Direct ion flux on the sidewall of a deep slit: limits and scaling

RESULT

At depth z below the opening of a vertical slit of width w, the direct ion flux on one wall is

  Γ(z) = (G s/√(2π)) · [1 − exp(−w²/(2 s² z²))]

G is the ion flux through the horizontal plane of the opening (ions per area and time). Γ is counted per unit area of vertical wall. The number s is the rms slope of the ion paths, defined below.

PREMISES

• The slit is infinitely long in y, its walls are vertical, and its opening lies at z = 0, with z counted downward.
• G is uniform across the opening. Ions travel in straight lines from there to their first impact. Reflected ions are not counted.
• The slope u = v_x/v_z has a Gaussian distribution in the flux, with mean zero: p(u) = exp(−u²/(2s²))/(s√(2π)).
• For small angles the slope equals the projected angle in radians, so s is also the rms projected angle. The last section derives how the wall flux changes if the projected angle, instead of the slope, is Gaussian with rms s.

DERIVATION

Take the wall towards which ions with u > 0 travel. An ion that strikes it at depth z crossed the opening at a horizontal distance uz from that wall. This point lies inside the opening if 0 < u < w/z.

Ions with slopes in du carry the flux G p(u) du through a horizontal plane. Through a vertical plane the same ions carry u times as much, because v_x = u v_z. Hence

  Γ(z) = G ∫₀^(w/z) u p(u) du,

and since u p(u) is the derivative of −s² p(u), the integral gives the result above.

Counting ions gives the same answer. Per unit length of slit, the ions with u > 0 still in flight at depth z number N(z) = G ∫₀^(w/z) (w − uz) p(u) du per unit time. The wall collects what N loses, so Γ = −dN/dz. The integrand vanishes at the upper limit, which leaves the integral for Γ.

DIMENSIONAL ANALYSIS

The quantities are Γ, G, w, z and s. Dimensions alone give Γ/G = Φ(w/z, s), a function of two variables.

A horizontal stretch removes one of them. Set x′ = x/s. The slopes then have unit rms, the width becomes w/s, and the flux per stretched area becomes sG. The wall area, which lies in y and z, is unchanged. Therefore

  Γ/(G s) = f(w/(s z)).

One combination controls the regime. It is convenient to use

  t = w²/(2 s² z²),  Γ = (G s/√(2π)) (1 − e^(−t)).

THE TWO REGIMES

Large t (plateau): Γ = (G s/√(2π)) (1 − e^(−t)). The leading term is G s/√(2π), and the relative correction −e^(−t) is exponentially small. The opening admits nearly the whole half-Gaussian.

Small t (deep law): expanding 1 − e^(−t) = t − t²/2 + … gives

  Γ = G w²/(2√(2π) s z²) · [1 − w²/(4 s² z²) + …].

The accepted slopes now lie near zero, where p(u) is close to p(0) = 1/(s√(2π)). A broader distribution lowers p(0), and with it the wall flux.

Parameter by parameter, with the others fixed:

• Depth z. Small z: plateau, independent of z. Large z: Γ ∝ 1/z², with relative correction −w²/(4s²z²).
• Width w. Small w: Γ ∝ w², with the same correction. Large w: plateau, with correction −e^(−t).
• Spread s. Small s: Γ ∝ s, with correction −e^(−t). Large s: Γ ∝ 1/s, with correction −w²/(4s²z²).
• Flux G. Γ ∝ G throughout, so there is no crossover.

CROSSOVERS

The two leading terms are equal at t = 1, which means

  z_c = w/(√2 s),  w_c = √2 s z,  s_c = w/(√2 z).

There the full result is 1 − 1/e = 0.632 of either leading term.

The local exponent describes the passage between the regimes:

  n = −d ln Γ/d ln z = 2t/(e^t − 1).

It falls steadily from 2 at t → 0 to 0 at t → ∞, because (e^t − 1)/t grows with t. Since Γ = G s f(w/(sz)), the exponent in w is n and the exponent in s is 1 − n.

Γ therefore has a single maximum in s, at n = 1. The condition is e^t = 1 + 2t, with the positive root t* = 1.256. At given w/z the maximum lies at

  s* = (w/z)/√(2t*) = 0.631 w/z,

and its height is 0.180 G w/z. Under the premises, no choice of s gives a larger direct wall flux at that depth.

ION ENERGY

Add two premises: all ions enter with the same vertical energy E, and their transverse velocities are Maxwellian with temperature T. With ion mass M, M v_x²/2 = E u², so p(u) ∝ exp(−E u²/(kT)). This gives

  s² = kT/(2E),  t = (E/kT)(w/z)².

At fixed G and T, doubling E doubles t and divides s by √2. The wall flux changes by the factor

  Γ(2E)/Γ(E) = (1 − e^(−2t))/(√2 (1 − e^(−t))) = (1 + e^(−t))/√2.

This factor tends to 1/√2 on the plateau and to √2 in the deep regime. Doubling E thus lowers the direct ion flux on the upper wall and raises it on the lower wall. For a small increase in E the change of sign lies at t = t*.

NUMBERS FOR AN OVER-ETCH

The slit has w = 200 nm and the ions have s = 0.06 rad. In the energy model this spread corresponds to E/kT = 139.

• Plateau: Γ/G = 2.39 percent.
• Equal leading terms: z_c = 2357 nm.
• Half the plateau flux, t = ln 2: z = 2831 nm.
• n = 1, where a small change of E leaves Γ unchanged: z = 2103 nm.
• The plateau value is 10 percent too high at z = 1522 nm. The leading deep law is too high by the same percentage at z = 5355 nm. Between these depths neither leading term reaches that accuracy.

The relative wall flux Γ/G is plotted against depth z for w = 200 nm and s = 0.06 rad, together with its two leading terms. The full result follows the plateau at small z and the deep law at large z. Around z_c, where the leading terms cross, it runs visibly below both.

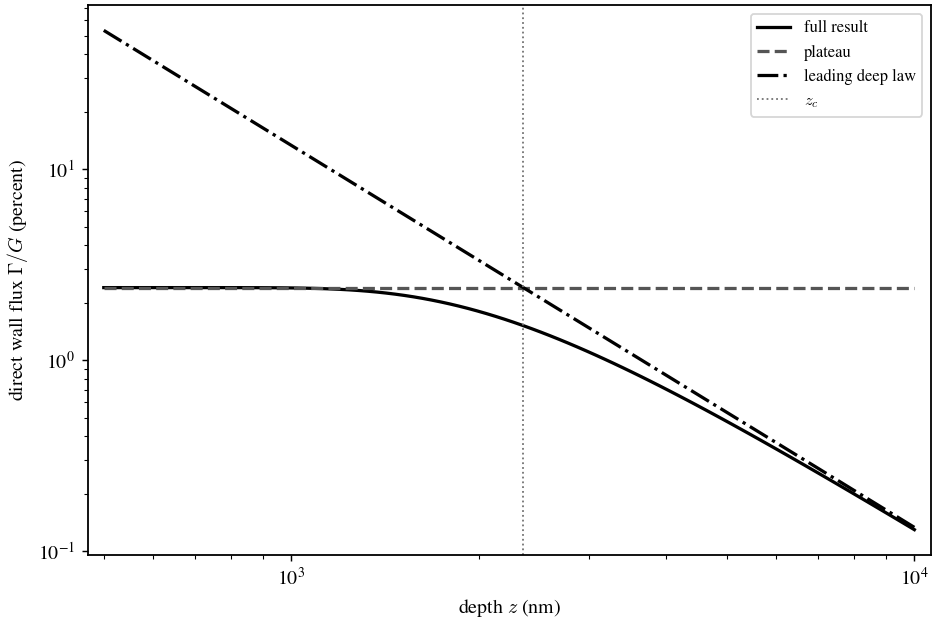

z (nm) | z/w | t | Γ/G (percent) | n | Γ(2E)/Γ(E)
1000 | 5.0 | 5.56 | 2.38 | 0.0431 | 0.710
2000 | 10 | 1.39 | 1.80 | 0.923 | 0.883
4000 | 20 | 0.347 | 0.702 | 1.67 | 1.21
8000 | 40 | 0.0868 | 0.199 | 1.91 | 1.36

For a dose, take an assumed flux G = 10¹⁶ cm⁻² s⁻¹ and an assumed over-etch time of 30 s, with the slit shape unchanged. The wall at 4000 nm then receives 2.11 × 10¹⁵ ions per cm².

SLOPE OR ANGLE

Suppose that the projected angle θ, rather than its tangent, is Gaussian with rms s. The wall flux becomes

  Γ_θ = G ∫₀^(arctan(w/z)) tan θ p(θ) dθ.

For small s at fixed w/z, use tan θ = θ + θ³/3 + …. The half-range moments of θ and θ³ are s/√(2π) and 2s³/√(2π), up to exponentially small terms. Thus

  Γ_θ = (G s/√(2π)) (1 + 2s²/3 + …).

For the spread above, this plateau correction is 0.24 percent. At 2000 nm, in the crossover region, numerical integration of Γ_θ gives a change of −0.18 percent relative to the slope formula.